Charge-to-breakdown law from vibrational hydrogen release

STATEMENT

A bond to hydrogen is taken as a harmonic ladder of levels n = 0, 1, 2, … that loses its hydrogen on first reaching level N ≥ 2. It climbs from n to n + 1 at the rate (n + 1)u and falls from n to n − 1 at the rate nv, with r = u/v < 1. The mean time to release from the ground level is

τ = [1/(v − u)] Σ(k = 1…N) (r^(−k) − 1)/k.   (1)

The release rate R = 1/τ obeys

(1 − r)³ R₀ ≤ R ≤ R₀,   R₀ = N u^N/v^(N−1),   (2)

so that R ≈ R₀ for v ≫ u.

Let electrons of fixed energy and current density J excite the bond at the rate aJ, and let the lattice relax it at the rate γ. Let the oxide break down when a fixed fraction f of the bonds has released its hydrogen, and put c = −ln(1 − f). The time to breakdown and the charge injected per unit area are then

t_BD ≈ [c/(Nγ)] (γ/(aJ))^N ∝ J^(−N),   (3)

Q_BD = J t_BD ≈ [c/(Na)] (γ/(aJ))^(N−1) ∝ J^(1−N).   (4)

With y = aJ/γ and n_B the thermal occupation number of the vibration, (3) and (4) hold under the premises below in the range

N n_B ≪ y ≪ 1/N,   N² y^N ≪ c.   (5)

In this range u ≈ aJ and v ≈ γ.

PREMISES

P1. One vibrational coordinate x of the bond is harmonic, with quantum ħω. Release needs the energy E_d above the ground level, and N is the smallest integer with Nħω ≥ E_d. A bond that reaches level N loses its hydrogen at once and does not regain it.

P2. The coordinate couples weakly and linearly to the lattice and to the electrons. Successive transitions are independent, so the level populations obey rate equations with golden-rule rates, and the rates from the two sources add.

P3. The lattice is in equilibrium at a temperature T that does not depend on J. Its rate for the transition 1 → 0 exceeds its rate for 0 → 1 by γ.

P4. The electrons arrive with one energy E > ħω and with the flux J/e, where J is the magnitude of the current density and e the elementary charge. The transitions 0 → 1 and 1 → 0 are given the same cross section σ(E). Both J and E are constant during the stress, and E is kept the same when stresses at different J are compared.

P5. The bonds are identical and independent, and each is in level 0 at t = 0. Breakdown occurs when the expected number of released atoms per unit area reaches a value that does not depend on J. This value is the fraction f of the initial number of bonds per unit area, with 0 < f < 1.

PROOF

Step 1. The transition rates

The coordinate of a harmonic oscillator connects neighbouring levels, with

|⟨n + 1|x|n⟩|² = (n + 1) |⟨1|x|0⟩|²,

and its other matrix elements vanish. Every step exchanges the same quantum ħω, so the remaining factors in the golden rule are the same for all steps. The rates are therefore (n + 1)u upward and nv downward, where u and v belong to the lowest step.

By detailed balance, the lattice rates for 0 → 1 and 1 → 0 have the ratio exp(−ħω/(k_B T)), with k_B the Boltzmann constant. Their difference is γ, so they are γn_B and γ(1 + n_B), where

n_B = 1/[exp(ħω/(k_B T)) − 1].

The electrons add σJ/e = aJ to each, with a = σ/e. Writing w = y + n_B gives

u = γw,   v = γ(1 + w),   v − u = γ.   (6)

Hence r = w/(1 + w) < 1. The probabilities P_n of finding an intact bond in level n obey

dP_n/dt = nu P_(n−1) + (n + 1)v P_(n+1) − [(n + 1)u + nv] P_n   (7)

for n = 0, …, N − 1. Here P_N is set to zero, because no bond returns from level N. From each of the finitely many levels, level N is reached within a fixed time with nonzero probability. Release is therefore certain, and its mean time is finite.

Step 2. The mean release time

Let τ_n be the mean time to reach n + 1 for the first time, starting from n. The bond stays in level n for the mean time 1/[(n + 1)u + nv]. It then falls with the probability nv/[(n + 1)u + nv], and after a fall it needs the further mean time τ_(n−1) + τ_n. Thus

[(n + 1)u + nv] τ_n = 1 + nv (τ_(n−1) + τ_n),

which reduces to

(n + 1)u τ_n = 1 + nv τ_(n−1).

Put z = v/u = 1/r and g_n = (n + 1)u τ_n. The recursion becomes g_n = 1 + z g_(n−1) with g₀ = 1, so g_n = 1 + z + … + z^n. With k = n + 1,

τ_(k−1) = (z + z² + … + z^k)/(kv) = (z^k − 1)/[k(v − u)].   (8)

A bond must pass through every level on its way from 0 to N. Its mean release time is the sum of (8) over k = 1, …, N, which is (1).

Step 3. The limit of fast relaxation

Sum the first form in (8) over k and collect equal powers of z:

τ = (1/v) Σ(j = 1…N) z^j Σ(k = j…N) 1/k.

The highest power contributes z^N/(Nv) = 1/R₀. Taking out this factor, with j = N − i and k = N − l, gives

τ = B/R₀,   B = Σ(i = 0…N−1) b_i r^i,   b_i = Σ(l = 0…i) N/(N − l).   (9)

All b_i are positive and b₀ = 1, so B ≥ 1. For 0 ≤ l ≤ N − 1,

(l + 1)(N − l) − N = l(N − 1 − l) ≥ 0,

so N/(N − l) ≤ l + 1 and b_i ≤ (i + 1)(i + 2)/2. These upper bounds are the coefficients of the binomial series of (1 − r)^(−3). Hence 1 ≤ B ≤ (1 − r)^(−3), which proves (2).

Step 4. The distribution of release times

Premise P5 refers to a released fraction, so the time dependence is needed as well as the mean. Write (7) as dP/dt = −MP, with M a tridiagonal N × N matrix. The substitution P_n = r^(n/2) p_n makes the matrix symmetric, with off-diagonal elements −(n + 1)√(uv). Its eigenvalues λ₁ ≤ λ₂ ≤ … ≤ λ_N are therefore real, and they are positive because every initial population decays.

The release time has the probability density Nu P_(N−1)(t). Its Laplace transform, with variable s, is Nu times the element (N − 1, 0) of the inverse of s + M. The cofactor for this element is a triangular determinant and equals (N − 1)! u^(N−1). The transform is thus

N! u^N/det(s + M) = Π(k = 1…N) λ_k/(λ_k + s),   (10)

where the numerator on the right follows because the transform equals 1 at s = 0.

By the convolution theorem, the release time is distributed as a sum of N independent exponential times with the rates λ_k. Taking the mean gives

τ = 1/λ₁ + δ,   δ = Σ(k = 2…N) 1/λ_k.   (11)

To bound δ, consider a closed ladder with levels 0, …, N, whose top level falls at the rate Nv and has no other exit. Its matrix is made symmetric by the same substitution and contains M as its leading block. A constant vector is a left eigenvector with eigenvalue zero. For a nonconstant left eigenvector φ with eigenvalue μ, put d_n = φ_(n+1) − φ_n and d_(−1) = d_N = 0. The eigenvalue equation reads

μφ_n = −(n + 1)u d_n + nv d_(n−1).

Subtracting it from the equation for n + 1 gives

μd_n = (n + 1)(u + v) d_n − (n + 2)u d_(n+1) − nv d_(n−1).

At the index where |d_n| is largest, division by d_n yields

μ ≥ (n + 1)(u + v) − (n + 2)u − nv = v − u.

The closed ladder thus has one zero eigenvalue, and the others are at least v − u. Cauchy's interlacing theorem for a symmetric matrix and its leading block then gives λ₂ ≥ v − u = γ. Consequently

δ ≤ Δ,   Δ = (N − 1)/γ.   (12)

Step 5. The time to a fixed released fraction

Let S(t) be the probability that a bond is intact, and let θ be the sum of the N − 1 exponential times with rates λ₂, …, λ_N. For given θ, the probability of being intact is the smaller of 1 and exp[−λ₁(t − θ)]. It lies between exp(−λ₁t) and exp[−λ₁(t − θ)].

For λ₁δ < 1, the mean of exp(λ₁θ) is Π(k = 2…N) (1 − λ₁/λ_k)^(−1). This is at most 1/(1 − λ₁δ), since a product of factors 1 − x_k with 0 ≤ x_k ≤ 1 is at least 1 − Σx_k. Averaging over θ therefore gives

exp(−λ₁t) ≤ S(t) ≤ exp(−λ₁t)/(1 − λ₁δ).   (13)

By P5, breakdown occurs at S = 1 − f = exp(−c). Taking logarithms in (13),

c ≤ λ₁t_BD ≤ c − ln(1 − λ₁δ).

Suppose Δ ≤ τ/3. Then λ₁δ = δ/(τ − δ) ≤ 1/2, and −ln(1 − λ₁δ) ≤ λ₁δ/(1 − λ₁δ) ≤ 2λ₁δ. With (11) and (12),

c(τ − Δ) ≤ t_BD ≤ cτ + 2Δ.   (14)

Hence t_BD ≈ cτ when Δ ≪ τ and Δ ≪ cτ.

Step 6. The power laws

Insert (6) into (9) and define τ_P = 1/(Nγy^N). Then

τ/τ_P = B (1 + w)^(N−1) (1 + n_B/y)^(−N).

Step 3 gives 1 ≤ B ≤ (1 + w)³, because 1 − r = 1/(1 + w). Using 1 + ξ ≤ exp(ξ) for ξ = w and for ξ = n_B/y,

exp(−Nn_B/y) ≤ τ/τ_P ≤ exp[(N + 2)w].   (15)

Both bounds approach 1 when Nn_B ≪ y ≪ 1/N. In that range Δ/τ ≈ N(N − 1)y^N, which is below (Ny)² and so is small. The last condition in (5) makes Δ/(cτ) small as well. Then (14) gives t_BD ≈ cτ_P, which is (3). At constant current the injected charge is Jt_BD, which is (4). The quantities a, γ, c and N do not depend on J by the premises, so the exponents are −N and 1 − N. This completes the proof.

Step 7. The local exponent

Define m = −d ln τ/d ln J at fixed E and T. By (6), z = 1 + 1/w and γτ = Σ(k = 1…N) (z^k − 1)/k. Differentiation gives

γ dτ/dz = (z^N − 1)/(z − 1) = w(z^N − 1),   J dz/dJ = −y/w²,

and therefore

m = (y/w)(z^N − 1)/(γτ).   (16)

The time cτ and the charge Jcτ have the logarithmic slopes −m and 1 − m.

Expanding each z^k − 1 shows that τ is a sum of the powers w^(−1), …, w^(−N) with positive coefficients. Thus −d ln τ/d ln w is a weighted mean of 1, …, N and lies below N. Since d ln w/d ln J = y/w ≤ 1, it follows that m < N. Projecting τ from a high stress current to a lower one with the exponent N therefore overestimates it.

NUMERICAL ILLUSTRATION

Consider a model silicon–oxide interface in which one bending mode of each Si–H bond forms the ladder. The following parameters are assumed, and the results are those of the model:

- bending quantum ħω = 80 meV;
- release threshold E_d = 0.75 eV;
- vibrational lifetime 1/γ = 1 ns;
- cross section σ = 1.0 × 10⁻¹⁶ cm² at the electron energy used;
- released fraction at breakdown f = 0.01.

The stress is applied at T = 77 K with electrons of energy E = 0.3 eV. This energy exceeds ħω and lies below E_d, so a single electron can supply a quantum but not the release energy.

The ladder has N = 10 steps. The other constants are a = 624 cm²/C, c = 0.01005, n_B = 5.81 × 10⁻⁶ and Δ = 9.0 ns. The table gives τ through (1), the power-law charge from (4) and m from (16).

| J (A/cm²) | Ny | cτ (s) | Jcτ (C/cm²) | Power-law charge (C/cm²) | m |
|---|---|---|---|---|---|
| 1.0 × 10⁴ | 0.0624 | 1.19 × 10¹⁰ | 1.19 × 10¹⁴ | 1.12 × 10¹⁴ | 9.92 |
| 2.0 × 10⁴ | 0.125 | 1.25 × 10⁷ | 2.50 × 10¹¹ | 2.19 × 10¹¹ | 9.86 |
| 4.0 × 10⁴ | 0.250 | 1.40 × 10⁴ | 5.61 × 10⁸ | 4.27 × 10⁸ | 9.73 |
| 8.0 × 10⁴ | 0.499 | 17.9 | 1.43 × 10⁶ | 8.35 × 10⁵ | 9.47 |

The condition Δ ≤ τ/3 holds in every row. The bound (14) on the relative difference between t_BD and cτ is largest in the last row, where it is 1.0 × 10⁻⁹. To this accuracy the third and fourth columns are t_BD and Q_BD.

In the first row Nn_B/y = 0.0093, and Q_BD is 1.06 times the power-law value. The ratio grows with Ny and reaches 1.72 in the last row. Doubling the current from the first row to the second divides Q_BD by 476, against 2^(N−1) = 512 from (4). Projecting the breakdown time from the last row to the current of the first with J^(−N) gives 1.92 × 10¹⁰ s, which exceeds the model's breakdown time at that current by the factor 1.62.

The charge Jcτ at 77 K stays close to the power law (4) over many decades of charge and bends above it as J approaches and passes γ/(Na) = 1.6 × 10⁵ A/cm², where Ny = 1. The plot also shows Jcτ from (1) at 150 K and 300 K, with N, a, γ and c unchanged. These curves fall far below the power law at low current, where y no longer exceeds Nn_B and thermal excitation helps the bond up the ladder.

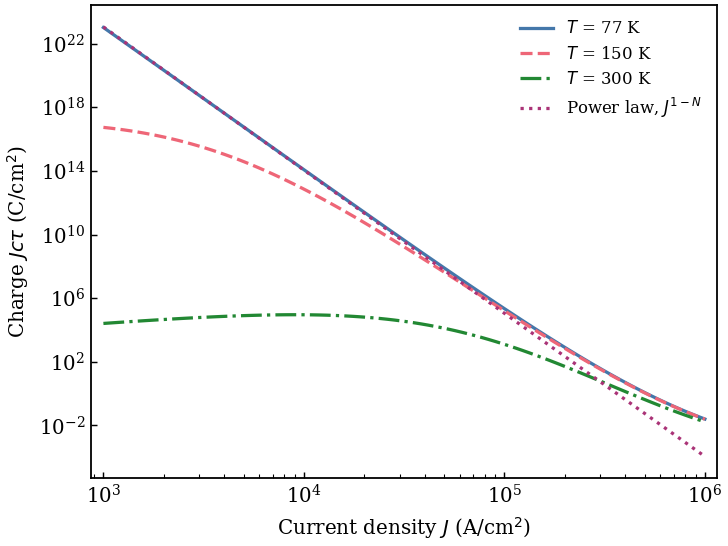

